ÉTENDUE LIMIT ON LIGHT DELIVERED TO A PROJECTION LENS

1. Statement

Image field area A, numerical aperture NA, partial coherence σ. Here σ is the illumination aperture divided by the lens aperture, both referred to the image side. The illumination fills a disc of radius σNA in the pupil, the same disc for every field point. Source and image spaces have index 1.

Étendue of the filled beam, with sin θ₀ = σNA:

  G = A ∫₀^θ₀ cos θ · 2π sin θ dθ = πA(σNA)²

Claim: for a source of étendue G_s and uniform radiance, the delivered power fraction F obeys

  F ≤ min(1, G/G_s)

Premises:
- The source is unpolarised and the lens takes both polarisations.
- Source modes are mutually incoherent.
- The illuminator is linear, static, passive and lossless.
- Light returned to the source is not sent out again.

2. From étendue to modes

Transverse wavevectors on an area A have density A/(2π)² per polarisation. A direction disc of radius σNA is a wavevector disc of radius 2πσNA/λ. For many modes, the leading count is therefore

  N_a = 2 · A/(2π)² · π(2πσNA/λ)² = 2G/λ²

The source likewise has N_s = 2G_s/λ². Hence N_a/N_s = G/G_s, and λ cancels. Uniform radiance means equal power in each source mode.

3. Smallest model: three modes

Source light enters in modes 1 and 2, each with half the power. Input mode 3 is empty. The lens accepts output mode 1. The illuminator is a unitary matrix U, with U_jk the amplitude from input k to output j.

Incoherent light adds in power:

  F = (|U₁₁|² + |U₁₂|²)/2

Row 1 of a unitary matrix has unit norm, so

  F = (1 − |U₁₃|²)/2 ≤ 1/2 = N_a/N_s

Equality holds when the accepted mode receives nothing from the empty input. Without mode 3, every U would give F = 1/2; the third mode lets the inequality show.

Explicit illuminator: a splitter of angle α mixes modes 1 and 2, then a splitter of angle β mixes modes 1 and 3.

  U = |  cos α cos β    sin α cos β    sin β |
      |  −sin α         cos α          0     |
      |  −cos α sin β   −sin α sin β   cos β |

  F = ½ cos²β

The angle α drops out: no setting of the first splitter merges the two source beams into one mode. For an assumed β = 30°, F = 0.375. For β = 0, F = 0.500. The remainder leaves in output modes 2 and 3; none is absorbed.

Role of incoherence: give the two equal inputs a fixed relative phase φ. Then

  F(φ) = ½ cos²β (1 + sin 2α cos φ)

Averaging over φ restores ½ cos²β. At α = 45°, β = 0, φ = 0 the fraction is 1. There is no conflict with the limit: two inputs with a fixed phase form one occupied mode, so N_s = 1.

Other branch of the minimum: fill input 1 alone and accept outputs 1 and 2. Then

  F = 1 − |U₃₁|² = 1 − cos²α sin²β ≤ 1

Equality is reached at β = 0. Spare étendue in the lens cannot raise F above 1.

4. Any number of modes

  F = (1/N_s) Σ_a Σ_s |U_as|²

with a over accepted outputs and s over source inputs.

- Each row contributes at most 1, so the double sum is at most N_a.
- Each column contributes at most 1, so it is also at most N_s.

Thus F ≤ min(1, N_a/N_s) = min(1, G/G_s). The three-mode model is this argument with N_a = 1, N_s = 2.

5. Numbers for a model scanner with an extended incoherent source

Slit at the image: 26 mm × 8 mm. NA = 0.8. Assumed σ = 0.7.

  A = 208 mm²
  G = 205 mm² sr

Assumed extended incoherent source: 52 mm × 32 mm, radiating uniformly into a cone with sin θ_s = 0.28.

  G_s = 410 mm² sr
  G/G_s = 0.500

This source has twice the étendue of the filled lens, as the model has two source modes for one accepted mode. Both limits are 1/2.

Same source and slit, other assumed settings of σ:

  σ = 0.35:  G/G_s = 0.125,  limit on F = 0.125
  σ = 0.7:  G/G_s = 0.500,  limit on F = 0.500
  σ = 1:  G/G_s = 1.02,  limit on F = 1

The branches meet where G = G_s:

  σ* = √(G_s/(πA))/NA = 0.990

Below σ* the limit falls as σ²: halving σ quarters it. Above σ* étendue no longer restricts the delivered fraction. These fractions belong to the assumed source.

The limit on F for the assumed source is compared with the limits for sources of half and a quarter of its width, as functions of σ, with the slit, NA = 0.8, the source height of 32 mm and sin θ_s = 0.28 held fixed. Each curve rises as σ² until it meets the ceiling F = 1. The narrower sources have less étendue and reach it earlier, at σ = 0.700 and σ = 0.495, against 0.990 for the assumed source.

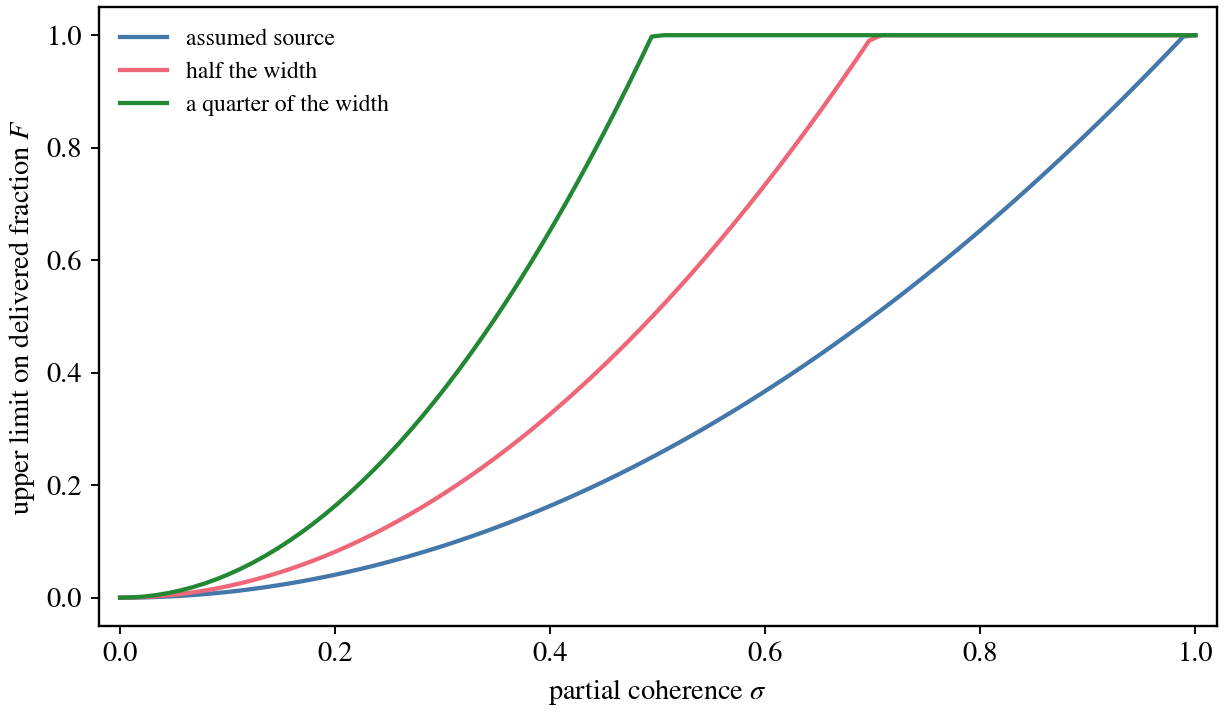

